Notes: thresholds and soliton range of a driven Kerr ring

Conventions. The optical field is Re[A exp(i(β₀z − ωt))] and |A|² is power. In the dimensionless problems t is the slow time, τ the fast time, Δ the detuning, S > 0 the drive, X = |ψ|² the intensity of a flat state, and

∂ψ/∂t = −(1 + iΔ)ψ + i|ψ|²ψ + i ∂²ψ/∂τ² + S. (LL)

The plus sign before ∂²ψ/∂τ² stands for anomalous dispersion.

PROBLEM 1. From one round trip to the scaled equation

A ring of length L is closed by a coupler that passes a power fraction θ. Other losses remove a fraction ℓ per pass. The Kerr coefficient is γ, the group-velocity dispersion is β₂ < 0, and the input is continuous with power P. Derive (LL) and its scales.

Solution. Let s be the retarded time and φ₀ the linear phase per pass. I set δ = 2πk − φ₀ for the nearest integer k, and I absorb the coupler phases into δ and the input. Then

A(next pass, start) = √θ √P + √((1−θ)(1−ℓ)) exp(−iδ) A(this pass, end).

Along the ring, ∂A/∂z = i(|β₂|/2) ∂²A/∂s² + iγ|A|²A. I assume that loss, detuning, Kerr phase, dispersion and injected field each change A little in one pass, and keep first order. With α = (θ + ℓ)/2 the change per pass is

t_R ∂A/∂T = −(α + iδ)A + iγL|A|²A + i(|β₂|L/2) ∂²A/∂s² + √(θP),

where t_R is the round-trip time and T the laboratory time over many passes. Now I put

t = αT/t_R, A = √(α/(γL)) ψ, s = τ_s τ, τ_s = √(|β₂|L/(2α)).

Division by α√(α/(γL)) gives (LL), with

Δ = δ/α and S² = γLθP/α³.

Since φ₀ rises with frequency at the rate dφ₀/dω = t_R, a positive δ places the pump below the resonance, by δ/(2πt_R) in ordinary frequency to first order.

PROBLEM 2. When does the flat response fold?

Find the flat stationary states of (LL) and the detuning beyond which one drive permits three of them.

Solution. Without derivatives, (1 + i(Δ − X))ψ = S. The squared modulus is

S² = X[1 + (X − Δ)²].

The response folds where the slope of this cubic vanishes:

dS²/dX = 3X² − 4ΔX + Δ² + 1 = 0, so X± = [2Δ ± √(Δ² − 3)]/3.

Two distinct positive roots require Δ > √3. For Δ < −√3 both roots are negative, and between −√3 and √3 there are none. So for Δ > √3 the curve rises to X₋, falls to X₊ and rises again. Three states coexist for

S²(X₊) < S² < S²(X₋).

At Δ = √3 the folds merge at X = 2/√3, where S² = 8√3/9.

That value is also a lower bound on the drive. Along the fold X₊ the slope in X is zero, so S²(X₊) changes with Δ at the rate 2X₊(Δ − X₊). This is positive because √(Δ² − 3) < Δ makes X₊ < Δ. Three states therefore need S² > 8√3/9.

PROBLEM 3. Which flat states survive a ripple?

Perturb a flat state ψ₀ by p(t) cos(Ωτ) with complex p. Find the growth rates, the modulation threshold, and the fate of the two outer branches.

Solution. To first order in p,

dp/dt = (−1 + iκ)p + iψ₀² p*, κ = 2X − Δ − Ω².

Together with the conjugate equation this is a 2 × 2 system with trace −2 and determinant 1 + κ² − X². Its rates are

λ = −1 ± √(X² − κ²).

Growth requires X² − κ² > 1. No flat state with X < 1 can meet this.

First take Ω = 0. The stability condition 1 + (2X − Δ)² − X² > 0 has the slope dS²/dX on its left side. The middle branch, where the slope is negative, is thus unstable, while the two outer branches withstand uniform disturbances. In this uniform sense the ring is bistable for Δ > √3.

Now let Ω vary, with Δ < 2. As X passes 1, the ripple with κ = 0 starts to grow at the rate X − 1. At threshold

X = 1, Ω² = 2 − Δ, S² = 1 + (1 − Δ)².

The smallest threshold drive is S² = 1, at Δ = 1. When √3 < Δ < 2 this point sits on the lower branch: the slope at X = 1 is (2 − Δ)² > 0, and 1 lies below the midpoint 2Δ/3 of the two folds.

For Δ > 2 the lower branch behaves differently. The inequality X₋ < Δ/2 is equivalent to Δ < 2√(Δ² − 3), hence to Δ² > 4, so it holds here. On the lower branch, then, κ ≤ 2X − Δ < 0 for every Ω. It follows that

X² − κ² ≤ X² − (2X − Δ)² < 1,

where the last step is the positive slope. The lower branch is stable against every ripple right up to its fold, even where X exceeds 1. The threshold X = 1 therefore belongs to Δ < 2.

The upper branch for Δ > √3 has X > 2Δ/3, which makes both X > 1 and 2X − Δ > 0. The ripple Ω² = 2X − Δ then grows. Of the two uniform states, the lower one is my candidate for a quiet background when Δ > 2.

PROBLEM 4. What pulse remains at large detuning?

Scale (LL) for large Δ, keeping S/√Δ fixed, and find a localized stationary solution at leading order.

Solution. I set ψ = √Δ u, x = √Δ τ, ε = 1/Δ and σ = S/√Δ. With time measured in units of 1/Δ, (LL) becomes

∂u/∂(Δt) = i(∂²u/∂x² − u + |u|²u) + ε(σ − u).

Loss and drive both enter at order ε. For ε → 0 a stationary pulse obeys u″ − u + |u|²u = 0. The trial form U = a sech(x) has

U″ = U − 2a sech³(x).

The cubic term matches when a² = 2. Thus U = √2 sech(x), and multiplication by exp(iφ) gives another solution for any constant φ. In the original variables

ψ = √(2Δ) sech(√Δ τ) exp(iφ).

Detuning has fixed the height and the width. The phase is still free.

PROBLEM 5. How does the drive choose the phase?

Carry the stationary problem to first order in ε. Demand that the correction stay bounded, and check the field far from the pulse.

Solution. I write u = exp(iφ)[U + ε(a + ib)], where a(x) and b(x) are now real functions. The imaginary and real parts at order ε are

a″ − a + 3U²a = σ sin φ,
b″ − b + U²b = σ cos φ − U.

The first equation has a bounded solution for any φ:

a = −σ sin φ [1 − 2 sech²(x)].

The second one decides the matter. I put b = Ug and q = σ cos φ, and multiply by U:

(U²g′)′ = qU − U².

Integration from 0 gives U²g′ = K + G(x), where K is a constant and

G(x) = 2√2 q arctan(tanh(x/2)) − 2 tanh(x).

If K + G tends to a nonzero value at one end, g′ grows there as exp(2|x|) and b as exp(|x|). A bounded b therefore needs K + G(∞) = 0 and, as G is odd, K − G(∞) = 0. Both K and G(∞) must vanish. Since arctan(1) = π/4,

G(∞) = πq/√2 − 2 = 0, so q = 2√2/π.

With σ = S/√Δ this is the locking condition

cos φ = √(8Δ)/(πS).

Conversely, once it holds, G decays as exp(−|x|), g′ grows as exp(|x|), and b stays bounded. The first-order correction then exists.

Far from the pulse, a → −σ sin φ and b → −σ cos φ. Their sum a + ib is −iσ exp(−iφ), so the field tends to ψ = −iS/Δ. This is the leading large-Δ form of S/(1 + i(Δ − X)) on the lower flat branch. The pulse stands on the quiet background found in Problem 3.

The same condition expresses an energy balance. The leading pulse has ∫|ψ|²dτ = 4√Δ and ∫|ψ|dτ = π√2. Loss balances drive when 4√Δ = S cos φ π√2, which again gives the locking condition.

PROBLEM 6. Where does the soliton exist?

Turn the locking condition into a range of detuning and a range of drive.

Solution. A real φ requires cos φ ≤ 1. Hence

Δ ≤ Δ_max = π²S²/8, or S² ≥ 8Δ/π².

Below Δ_max there are two phases, φ = ±arccos[√(8Δ)/(πS)]. They merge at φ = 0 when Δ = Δ_max. This edge is a leading-order result for large Δ at fixed S/√Δ.

The background sets a second limit. The lower flat branch ends at its fold, so a pulse standing on it also needs S² < S²(X₋). For large Δ, X₋ tends to Δ/3 and S²(X₋) tends to 4Δ³/27. At fixed Δ I therefore have the drive window

8Δ/π² ≤ S² < S²(X₋).

With S² = σ²Δ and σ fixed, the upper condition is met once Δ is large enough. The derivation concerns existence; the stability of the pulse itself is a separate question.

The detuning Δ runs along the horizontal axis of the plot, and the two limits on the drive S² are drawn on a logarithmic scale. The lower curve is the leading-order locking edge 8Δ/π², the upper one the fold S²(X₋) where the quiet background ends. The drive window lies between them and widens as Δ grows.

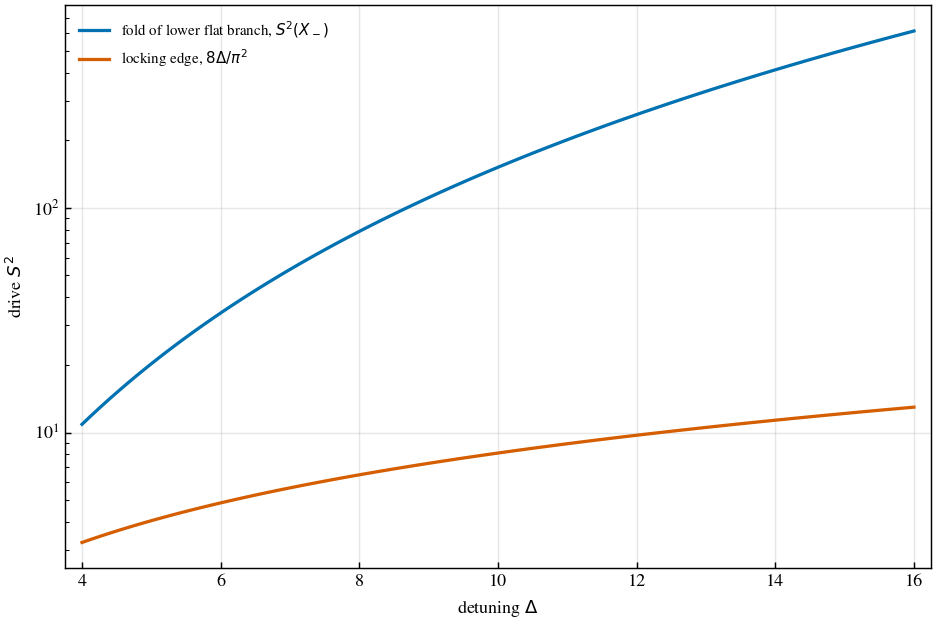

PROBLEM 7. Two rings: a nitride loop on a chip and a fibre loop

Apply the results to a model silicon nitride waveguide ring and to a model passive silica fibre ring. Use Δ = 8 for both.

Data. The nitride ring has length 0.6 mm and input power 150 mW. I assume γ = 1 W⁻¹ m⁻¹, β₂ = −100 ps²/km, θ = 0.003, ℓ = 0.003 and group index 2.

The fibre ring has length 300 m and input power 10 mW. I assume γ = 1.2 W⁻¹ km⁻¹, β₂ = −20 ps²/km, θ = 0.02, ℓ = 0.02 and group index 1.5.

Solution. Problem 1 supplies α and S². A drive S² converts to input power through P = S²P₁, where P₁ = α³/(γLθ) is the power at S² = 1. By Problem 3, P₁ is also the lowest modulation threshold.

Thresholds:

• P₁: nitride 15.0 mW; fibre 1.11 mW.
• Lower bound for bistability, (8√3/9)P₁: nitride 23.1 mW; fibre 1.71 mW.

Soliton range at the given input power:

• S²: nitride 10.0; fibre 9.00.
• Δ_max = π²S²/8: nitride 12.3; fibre 11.1.
• Pump offset below resonance at Δ_max, αΔ_max/(2πt_R): nitride 1.47 GHz; fibre 23.5 kHz.

The chosen Δ lies below Δ_max in both rings. At this Δ the drive window of Problem 6 runs from S² = 6.48 to S² = 78.6, and both drives fall inside it. As input powers, its ends are:

• Lower end: nitride 97.3 mW; fibre 7.21 mW.
• Upper end: nitride 1180 mW; fibre 87.3 mW.

For the leading-order pulse, the peak power is 2Δα/(γL). The full width at half maximum of its intensity is 2 arccosh(√2) τ_s/√Δ, because sech² falls to 1/2 where cosh = √2. The two solutions have phases ±φ:

• |φ|: nitride 36.4°; fibre 31.9°.
• Peak power inside the ring: nitride 80.0 W; fibre 0.889 W.
• Full width: nitride 62.3 fs; fibre 7.63 ps.
• Round-trip time: nitride 4.00 ps; fibre 1.50 µs.

I treated τ as an infinite line. In both models the full width is less than a twentieth of the round-trip time, so the pulse occupies a small part of the ring.

Two premises carry these numbers. The soliton expansion uses 1/Δ = 0.125 as its small parameter. The mean-field step takes the phases per pass as small, and the largest Kerr phase, 2αΔ at the pulse peak, is 0.0480 rad in the nitride ring and 0.320 rad in the fibre ring.

For the fibre ring the answer in laboratory terms is

δ_max = αΔ_max = π²γLθP/(8α²) = 0.222 rad per pass.

At fixed loss and coupling, this limit is proportional to the input power and to the ring length.